LANDAU NORMAL DENSITY AND PHONON THERMODYNAMICS

1. Statement

The normal density ρ_n of a superfluid is the coefficient that relates the momentum density of its thermal excitations to their drift velocity relative to the superfluid. Under the premises below it is fixed by the excitation spectrum and the temperature. For a phonon spectrum it is proportional to the thermal energy, and it grows as T⁴ in three dimensions and as T³ in two.

Conventions. The fluid fills a periodic box of volume V = L^D in D = 2 or 3 dimensions. For D = 2, "volume" means area. The total mass is M and the mass density is ρ = M/V. The limit L → ∞ is taken at fixed ρ, so that a sum over momentum vectors becomes an integral:

(1/V) Σ_p → ∫ d^Dp/(2πħ)^D.

The letter p stands for the magnitude of a momentum and p_x = p cos θ for its x component. All flows are directed along x, and velocities, total momenta and currents denote x components. Boltzmann's constant is k and ζ is the Riemann zeta function. The symbols u, f, s and C denote the energy, free energy, entropy and heat capacity of the excitations per volume. Temperature derivatives are taken at fixed ρ.

Premises.

(P1) The fluid is homogeneous and Galilean invariant, and it consists of particles of mass m.

(P2) There is a frame, the superfluid frame, in which the states of the fluid are those of an ideal gas of bosonic quasiparticles. Each state is labelled by occupation numbers ν_p = 0, 1, 2, … of the modes with p ≠ 0, and its energy and momentum in that frame are

E′ = E₀ + Σ_p ε(p) ν_p,   P′ = Σ_p p_x ν_p.   (1)

The ground-state energy E₀ and the spectrum ε(p) do not depend on temperature, and ε(p) is isotropic. The superfluid frame moves through the laboratory with velocity v_s.

(P3) The fluid exchanges energy and momentum with a reservoir that has temperature T and moves with velocity v_n. In this exchange M and v_s are held fixed, and the number of quasiparticles is unconstrained.

(P4) The Landau velocity v_L, defined as the infimum of ε(p)/p, is positive. The drift velocity w = v_n − v_s obeys |w| < v_L.

(P5) Where phonons are specified, the spectrum is ε = cp at all p, with a constant sound speed c.

The Bose function is written

N(ε) = 1/(e^(ε/kT) − 1).   (2)

Result I (Landau's formula). Under P1 to P4 the mass current density is, to first order in w,

j = ρ_s v_s + ρ_n v_n,   ρ_s = ρ − ρ_n,   (3)

where ρ_s is called the superfluid density and

ρ_n = −(1/D) ∫ d^Dp/(2πħ)^D p² dN/dε.   (4)

Result II (phonon gas). Under P1 to P5 the thermodynamic functions at w = 0 and the normal density are related by

f = −u/D,   s = (D + 1)u/(DT),   C = (D + 1)u/T,
ρ_n = (D + 1)u/(Dc²) = Ts/c².   (5)

In three dimensions

u = π²(kT)⁴/(30ħ³c³),
C = 2π²k⁴T³/(15ħ³c³),
ρ_n = 2π²(kT)⁴/(45ħ³c⁵) = (4/3)u/c².   (6)

In two dimensions

u = ζ(3)(kT)³/(πħ²c²),
C = 3ζ(3)k³T²/(πħ²c²),
ρ_n = 3ζ(3)(kT)³/(2πħ²c⁴) = (3/2)u/c².   (7)

Result III (finite drift). Under P1 to P5, for any |w| < c, the momentum density of the phonons in the superfluid frame is

J = ρ_n w (1 − w²/c²)^(−(D+3)/2).   (8)

Result IV (two-dimensional Bogoliubov gas). Let D = 2, and let P5 be replaced by the Bogoliubov spectrum

ε(p) = √(c²p² + p⁴/(4m²)).   (9)

Put μ = mc² and τ = kT/μ. Let R_ρ, R_u and R_C be the ratios of ρ_n, u and C for this spectrum to the phonon values (7) with the same c. Then for every τ > 0

1 − 15[ζ(5)/ζ(3)]τ² < R_ρ < 1,
1 − 6[ζ(5)/ζ(3)]τ² < R_u < 1,
1 − 10[ζ(5)/ζ(3)]τ² < R_C < 1.   (10)

Sections 2 and 3 prove Result I, sections 4 and 5 Result II, and section 6 Result III. Section 7 derives the spectrum (9) for a quasi-two-dimensional gas, and section 8 proves Result IV.

2. Equilibrium of the drifting quasiparticle gas

Consider a state with energy E′ and momentum P′ in a frame that moves with velocity v relative to an observer. For the observer, the x momentum of each particle is larger by mv, and by P1 the interaction energy is the same. Expanding the square in each kinetic energy and summing over the particles gives

E = E′ + vP′ + Mv²/2,   P = P′ + Mv.   (11)

The superfluid frame moves relative to the reservoir with velocity v_s − v_n = −w. By (1) and (11), the energy of the fluid in the rest frame of the reservoir is

E_r = E₀ + Mw²/2 + Σ_p (ε − wp_x) ν_p.   (12)

By P3 the states have the Gibbs weights exp(−E_r/kT). No chemical potential accompanies the ν_p, because their sum is unconstrained. The first two terms of (12) are the same for all states and cancel when the weights are normalised. The rest is a sum over modes, so the modes are statistically independent.

For one mode put ξ = (ε − wp_x)/kT. By P4,

ε − wp_x ≥ (v_L − |w|)p > 0,

so ξ is positive and the partition function of the mode is a convergent geometric series:

z = Σ_ν e^(−νξ) = 1/(1 − e^(−ξ)).

The mean and the variance of the occupation number follow by differentiation:

⟨ν_p⟩ = −∂ ln z/∂ξ = 1/(e^ξ − 1) = N(ε − wp_x),
⟨ν_p²⟩ − ⟨ν_p⟩² = ∂² ln z/∂ξ² = ⟨ν_p⟩(⟨ν_p⟩ + 1).

Summing −kT ln z over the modes gives the free energy of the excitations per volume at drift w:

f(w) = kT ∫ d^Dp/(2πħ)^D ln[1 − exp(−(ε − wp_x)/kT)].   (13)

Their momentum density in the superfluid frame is J = ⟨P′⟩/V. By (1) it equals

J(w) = ∫ d^Dp/(2πħ)^D p_x N(ε − wp_x) = −∂f/∂w,   (14)

where the last equality follows by differentiating (13) under the integral sign.

3. Proof of Landau's formula

The momentum of a particle is its mass times its velocity, so the mass current density is the total momentum per volume. The second relation of (11), with v = v_s, gives in the laboratory

j = ρv_s + J(w).   (15)

At w = 0 the integrand of (14) is odd in p_x, so J(0) = 0. To first order in w,

N(ε − wp_x) = N(ε) − wp_x dN/dε.

The derivative of the Bose function (2) is

dN/dε = −N(N + 1)/kT.

The expansion may be carried out under the integral sign. Indeed, for |w| ≤ v_L/2 the argument ε − wp_x is at least v_L p/2, and N(N + 1) decreases with its argument. The w derivative of the integrand of (14) is therefore bounded by p²N(N + 1)/kT evaluated at the energy v_L p/2. This bound tends to a constant as p → 0 and falls exponentially as p → ∞. It is integrable, and the theorem of dominated convergence applies. Hence, to first order,

J = ρ_n w,   ρ_n = −∫ d^Dp/(2πħ)^D p_x² dN/dε.   (16)

By P2 the factor dN/dε is independent of the direction of the momentum. The squares of the D Cartesian components have equal averages over directions and add up to p², so p_x² may be replaced by p²/D. This turns (16) into (4). Inserting J = ρ_n(v_n − v_s) in (15) gives

j = (ρ − ρ_n)v_s + ρ_n v_n,

which is (3). Result I is proved.

The same coefficient measures the momentum fluctuations at rest. At w = 0 the mean of P′ vanishes, and the variances of the independent modes add:

⟨P′²⟩ = Σ_p p_x² N(N + 1).

Comparison with (16) shows that

ρ_n = ⟨P′²⟩/(VkT).   (17)

Thus ρ_n is positive at every T > 0, and ρ_s is smaller than ρ.

4. Thermodynamics of the phonon gas

For an isotropic integrand the angular integration gives

∫ d^Dp/(2πħ)^D → A_D ∫₀^∞ p^(D−1) dp,
A₂ = 1/(2πħ²),   A₃ = 1/(2π²ħ³).   (18)

Here A_D is the full angle, 2π for D = 2 and 4π for D = 3, divided by (2πħ)^D.

Two families of integrals are needed. Write 1/(e^x − 1) as the sum of e^(−rx) over r = 1, 2, …. All terms are positive, so the series may be integrated term by term, and the integral of x^l e^(−rx) from 0 to ∞ is l!/r^(l+1). For whole numbers l ≥ 1 this gives

∫₀^∞ x^l dx/(e^x − 1) = l! ζ(l + 1).   (19)

The function e^x/(e^x − 1)² is minus the derivative of 1/(e^x − 1). For l ≥ 2 an integration by parts has no boundary terms, and (19) yields

∫₀^∞ x^l e^x dx/(e^x − 1)² = l! ζ(l).   (20)

Now set w = 0 and ε = cp. The energy per volume is the integral of εN. With the substitution x = cp/kT and with (19),

u = A_D c ∫₀^∞ p^D N(cp) dp = A_D D! ζ(D + 1) (kT)^(D+1)/c^D.   (21)

The free energy (13) becomes

f = kT A_D ∫₀^∞ p^(D−1) ln(1 − e^(−cp/kT)) dp.

Integrate by parts, using p^D/D as the antiderivative of p^(D−1). The derivative of the logarithm with respect to p is (c/kT)N(cp). The boundary term vanishes at p = 0, where it behaves as p^D ln p, and at infinity, where it decays exponentially. Therefore

f = −(A_D c/D) ∫₀^∞ p^D N(cp) dp = −u/D.   (22)

By P2 the sound speed does not depend on T at fixed ρ, so both u and f are proportional to T^(D+1). It follows that

s = −∂f/∂T = (D + 1)u/(DT),
C = ∂u/∂T = (D + 1)u/T = Ds.   (23)

These are the first three relations of (5).

For D = 3, the value ζ(4) = π⁴/90 gives 3! ζ(4) = π⁴/15. Multiplying by A₃ in (21) gives u = π²(kT)⁴/(30ħ³c³), and C = 4u/T is the heat capacity in (6). For D = 2, the factor 2! ζ(3) multiplied by A₂ gives u = ζ(3)(kT)³/(πħ²c²), and C = 3u/T is the heat capacity in (7).

5. Normal density of the phonon gas

For ε = cp the derivative in (4) is dN/dε = (1/c) dN/dp. With (18),

ρ_n = −(A_D/(Dc)) ∫₀^∞ p^(D+1) (dN/dp) dp.

Integrate by parts again. At small p the Bose function behaves as kT/(cp), so the boundary term p^(D+1)N vanishes as p^D. At large p it vanishes exponentially. Hence

ρ_n = ((D + 1)A_D/(Dc)) ∫₀^∞ p^D N(cp) dp.

By (21), the remaining integral multiplied by A_D is u/c. Together with (23) this gives

ρ_n = (D + 1)u/(Dc²) = Ts/c² = TC/(Dc²).   (24)

For D = 3 the factor 4/3 turns the coefficient π²/30 of the energy into 2π²/45. For D = 2 the factor 3/2 turns ζ(3)/π into 3ζ(3)/(2π). These are the normal densities in (6) and (7), and Result II is proved. By the last form of (24), the heat capacity and the sound speed at a given temperature determine the normal density of a phonon gas.

6. Phonons at finite drift

Put b = w/c. For phonons v_L = c, so P4 requires |b| < 1. The energy that appears in (13) is

ε − wp_x = cp(1 − b cos θ).

Along each direction, the radial integral is thus that of a phonon gas at rest with the sound speed c(1 − b cos θ). By (21) and (22) that integral is proportional to the power −D of the sound speed. Consequently

f(w) = f(0) ⟨(1 − b cos θ)^(−D)⟩_θ,

where ⟨…⟩_θ is the average over directions.

For D = 3 the variable cos θ is uniformly distributed between −1 and 1, and the average is

(1/(4b)) [(1 − b)^(−2) − (1 + b)^(−2)] = (1 − b²)^(−2).

For D = 2 the angle θ is uniformly distributed on the circle. Start from the elementary integral

(1/(2π)) ∫₀^(2π) dθ/(λ − b cos θ) = (λ² − b²)^(−1/2),   λ > |b|.

Differentiating with respect to λ, changing the sign and setting λ = 1 gives the average (1 − b²)^(−3/2). With f(0) = −u/D, both cases are contained in

f(w) = −(u/D)(1 − w²/c²)^(−(D+1)/2),   (25)

where u is the energy density at rest. By (14),

J = −∂f/∂w = ((D + 1)u/(Dc²)) w (1 − w²/c²)^(−(D+3)/2).

The prefactor is the normal density (24), which proves (8). Expanding in w shows that the linear law J = ρ_n w has the leading relative correction (D + 3)w²/(2c²).

7. Spectrum of a quasi-two-dimensional Bose gas

The model gas is defined by three further premises.

(M1) Bosons of mass m move freely in the xy plane, with mean number n per area, so that ρ = mn. Along z they are held in a harmonic well of angular frequency ω_z. The thermal energy kT and the interaction energy per atom are smaller than the level spacing ħω_z, and all atoms are taken to occupy the ground state of the well,

φ(z) = (πa_z²)^(−1/4) exp(−z²/(2a_z²)),   a_z = √(ħ/(mω_z)).

(M2) The atoms interact through a contact potential of strength 4πħ²a/m. The scattering length a is positive and small compared with a_z, and the interaction in the plane is taken as the average of this potential over φ.

(M3) The Hamiltonian is kept to second order in the deviation of the density from n and in the gradient of the phase.

Write the field of the atoms as ψ(x, y)φ(z). The contact interaction then contains the Gaussian integral ∫φ⁴ dz = 1/(√(2π) a_z), so the coupling constant in the plane is

g = 4πħ²a/(m√(2π) a_z) = (ħ²/m) g̃,   g̃ = √(8π) a/a_z.   (26)

The constant g̃ is dimensionless. Apart from the constant energy of the transverse ground state, the Hamiltonian is

H = ∫ d²r [(ħ²/(2m))|∇ψ|² + (g/2)|ψ|⁴].

It is homogeneous and Galilean invariant in the plane, as P1 requires.

Put ψ = √(n + δn) e^(iΦ), with the density deviation δn and the phase Φ. Then

|∇ψ|² = (n + δn)(∇Φ)² + (∇δn)²/(4(n + δn)).

The term of H linear in δn vanishes, because a fixed number of atoms means ∫δn d²r = 0. By M3 the part of H that depends on the fluctuations is

H₂ = ∫ d²r [(ħ²n/(2m))(∇Φ)² + (ħ²/(8mn))(∇δn)² + (g/2)δn²].

Density and phase are canonically conjugate. Hamilton's equations set ħ ∂δn/∂t equal to the functional derivative of H₂ with respect to Φ, and ħ ∂Φ/∂t equal to minus its functional derivative with respect to δn:

ħ ∂δn/∂t = −(ħ²n/m)∇²Φ,
ħ ∂Φ/∂t = −gδn + (ħ²/(4mn))∇²δn.

For a plane wave of wave number p/ħ, the operator −ħ²∇² becomes p². Eliminating Φ then gives

ħ² ∂²δn/∂t² = −(np²/m)(g + p²/(4mn)) δn.

Each mode with p ≠ 0 is thus a harmonic oscillator of angular frequency ε/ħ, where

ε² = (gn/m)p² + p⁴/(4m²).

This is the spectrum (9), with

c = √(gn/m),   μ = mc² = gn = g̃ħ²n/m.   (27)

On quantisation, each quantum of a travelling wave carries the energy ε and the momentum of that wave, and the zero-point energies become part of E₀. The states therefore have the form required by P2. The ratio ε/p = √(c² + p²/(4m²)) has the infimum c, so P4 holds with v_L = c for |w| < c. Result I applies to the model.

8. Proof of the bounds for the Bogoliubov gas

The spectrum (9) increases with p, so ε can serve as the variable of integration. In terms of K = p²/(2m), equation (9) reads ε² = K² + 2μK. Its non-negative root is K = √(μ² + ε²) − μ, and therefore

p² = 2m[√(μ² + ε²) − μ].   (28)

Denote the square of this expression by G:

G(ε) = p⁴ = 4m²[2μ² + ε² − 2μ√(μ² + ε²)].

The second derivative of √(μ² + ε²) is μ²(μ² + ε²)^(−3/2), so

d²G/dε² = 8m²F(ε²/μ²),   F(y) = 1 − (1 + y)^(−3/2).

For D = 2, equations (4) and (18) and the relation p³ dp = (1/4)(dG/dε) dε give

ρ_n = −(1/(4πħ²)) ∫₀^∞ p³ (dN/dε) dp = −(1/(16πħ²)) ∫₀^∞ (dG/dε)(dN/dε) dε.

At small ε the derivative dG/dε is proportional to ε³ and N is proportional to 1/ε. At large ε the Bose function decays exponentially. An integration by parts therefore has no boundary terms, and

ρ_n = (m²/(2πħ²)) ∫₀^∞ F(ε²/μ²) N(ε) dε.   (29)

Substitute x = ε/kT and divide by the phonon value in (7), using c⁴ = μ²/m². The result is

R_ρ = (1/(3ζ(3)τ²)) ∫₀^∞ F(τ²x²) dx/(e^x − 1).   (30)

The function F vanishes at y = 0 and has the slope 3/2 there. Its second derivative, −(15/4)(1 + y)^(−7/2), lies between −15/4 and 0 for y > 0. Taylor's theorem with the Lagrange remainder then gives

(3/2)y − (15/8)y² < F(y) < (3/2)y.

Insert these inequalities in (30), where the weight 1/(e^x − 1) is positive. By (19) the integrals of x² and x⁴ with this weight are 2ζ(3) and 24ζ(5). The linear term contributes 1 to R_ρ. The quadratic term contributes

−(15/8) · 24ζ(5)τ²/(3ζ(3)) = −15[ζ(5)/ζ(3)]τ².

This proves the first line of (10).

For the energy, differentiate (28) to obtain

p dp = (ε/c²) W(ε²/μ²) dε,   W(y) = (1 + y)^(−1/2).

With (18),

u = (1/(2πħ²c²)) ∫₀^∞ ε² W(ε²/μ²) N(ε) dε.

The temperature enters through N, and ∂N/∂T = (x/T)e^x/(e^x − 1)². Dividing u and C = ∂u/∂T by their phonon values in (7) gives

R_u = (1/(2ζ(3))) ∫₀^∞ x² W(τ²x²) dx/(e^x − 1),
R_C = (1/(6ζ(3))) ∫₀^∞ x³ W(τ²x²) e^x dx/(e^x − 1)².   (31)

The function W is decreasing and strictly convex, with value 1 and slope −1/2 at y = 0. Hence 1 − y/2 < W(y) < 1 for y > 0. By (19) and (20), the term 1 contributes 1 to each ratio. The term −y/2 contributes

−(1/2) · 24ζ(5)τ²/(2ζ(3)) = −6[ζ(5)/ζ(3)]τ² to R_u,
−(1/2) · 120ζ(5)τ²/(6ζ(3)) = −10[ζ(5)/ζ(3)]τ² to R_C.

This completes the proof of Result IV.

All three ratios tend to 1 as τ → 0, so the laws (7) are the low-temperature limits of the model. For a chosen tolerance δ, the first line of (10) guarantees 1 − R_ρ < δ whenever

kT ≤ μ √(δ ζ(3)/(15ζ(5))).   (32)

9. Numerical illustration: a quasi-two-dimensional sodium-23 gas

Take atoms of mass m = 23 amu at the density n = 50 μm⁻², in a well of frequency ω_z/(2π) = 20 kHz, at the temperature T = 10 nK. The scattering length is an assumed parameter of the model, a = 3 nm. The results below are those of the model M1 to M3 with this value.

The oscillator length is a_z = 148 nm, so that a/a_z = 0.0202. Equations (26) and (27) give

g̃ = 0.101,   μ/k = 107 nK,   c = 6.22 mm/s.

The level spacing of the well is ħω_z/k = 960 nK. The ratios μ/(ħω_z) = 0.111 and kT/(ħω_z) = 0.0104 are both below 1, as M1 requires. The reduced temperature is τ = 0.0935.

By (27), c² = μ/m and n = mμ/(g̃ħ²). With these substitutions the phonon laws (7) take the dimensionless forms

u/(nμ) = ζ(3) g̃τ³/π,
C/(nk) = 3ζ(3) g̃τ²/π,
ρ_n/ρ = 3ζ(3) g̃τ³/(2π),   (33)

where ζ(3) = 1.202. At the chosen temperature the phonon values are

u = 2.34 × 10⁻²¹ J/m²,
C/(nk) = 0.00102,
ρ_n = (3/2)u/c² = 9.08 × 10⁻¹⁷ kg/m².

The total mass density is ρ = 1.91 × 10⁻¹² kg/m², so the phonon normal fraction is ρ_n/ρ = 4.75 × 10⁻⁵. At a drift velocity w = 1 mm/s, equation (8) multiplies the linear phonon momentum density ρ_n w by the factor 1.068.

For the full spectrum (9), numerical integration of (30) and (31) gives

R_ρ = 0.910,   R_u = 0.961,   R_C = 0.939.

The corresponding lower bounds from (10) are 0.887, 0.955 and 0.925. The normal fraction of the model gas is thus 4.33 × 10⁻⁵, and its heat capacity per atom is 9.55 × 10⁻⁴ k. The ratio ρ_n c²/u, which is 3/2 for phonons, becomes (3/2)R_ρ/R_u = 1.42.

The table follows the same gas through three doublings of the temperature. The third column is the T³ law in (33), the fourth the lower bound on R_ρ from (10), the fifth the integral (30), and the last the normal fraction for the spectrum (9).

T (nK) | τ | phonon ρ_n/ρ | lower bound | R_ρ | Bogoliubov ρ_n/ρ
2.5 | 0.0234 | 7.43 × 10⁻⁷ | 0.9929 | 0.9931 | 7.38 × 10⁻⁷
5 | 0.0467 | 5.94 × 10⁻⁶ | 0.9717 | 0.9736 | 5.79 × 10⁻⁶
10 | 0.0935 | 4.75 × 10⁻⁵ | 0.8870 | 0.9099 | 4.33 × 10⁻⁵
20 | 0.187 | 3.80 × 10⁻⁴ | 0.5479 | 0.7556 | 2.87 × 10⁻⁴

Each doubling multiplies the phonon value by 8, and in every row R_ρ lies between its lower bound and 1. For the Bogoliubov spectrum, the effective exponent log₂[ρ_n(2T)/ρ_n(T)] is 2.73 over the highest doubling and 2.97 over the lowest, which is closer to the phonon exponent 3. With the tolerance δ = 0.05, condition (32) guarantees that the normal density of this gas falls short of the T³ law by less than the fraction δ at all temperatures below 6.65 nK.

The ratios R_ρ, R_C and R_u from (30) and (31) are plotted against temperature together with their lower bounds (10), for the same gas with μ/k = 107 nK held fixed. All three approach 1 and merge with their bounds as T → 0, and as T rises the normal density falls below its phonon law fastest and the energy slowest. The bound on R_ρ crosses the level 1 − δ = 0.95 at the marked temperature of 6.65 nK, where R_ρ itself is still 0.955.

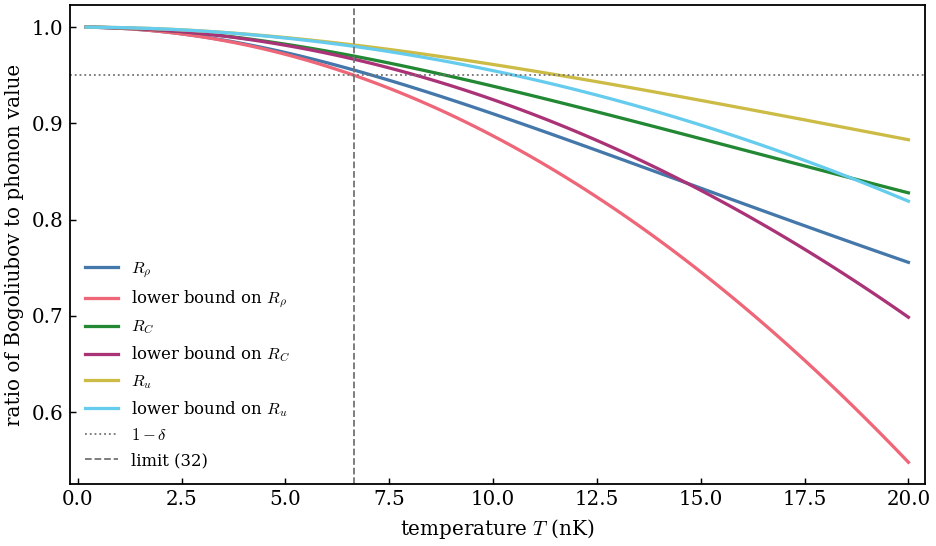

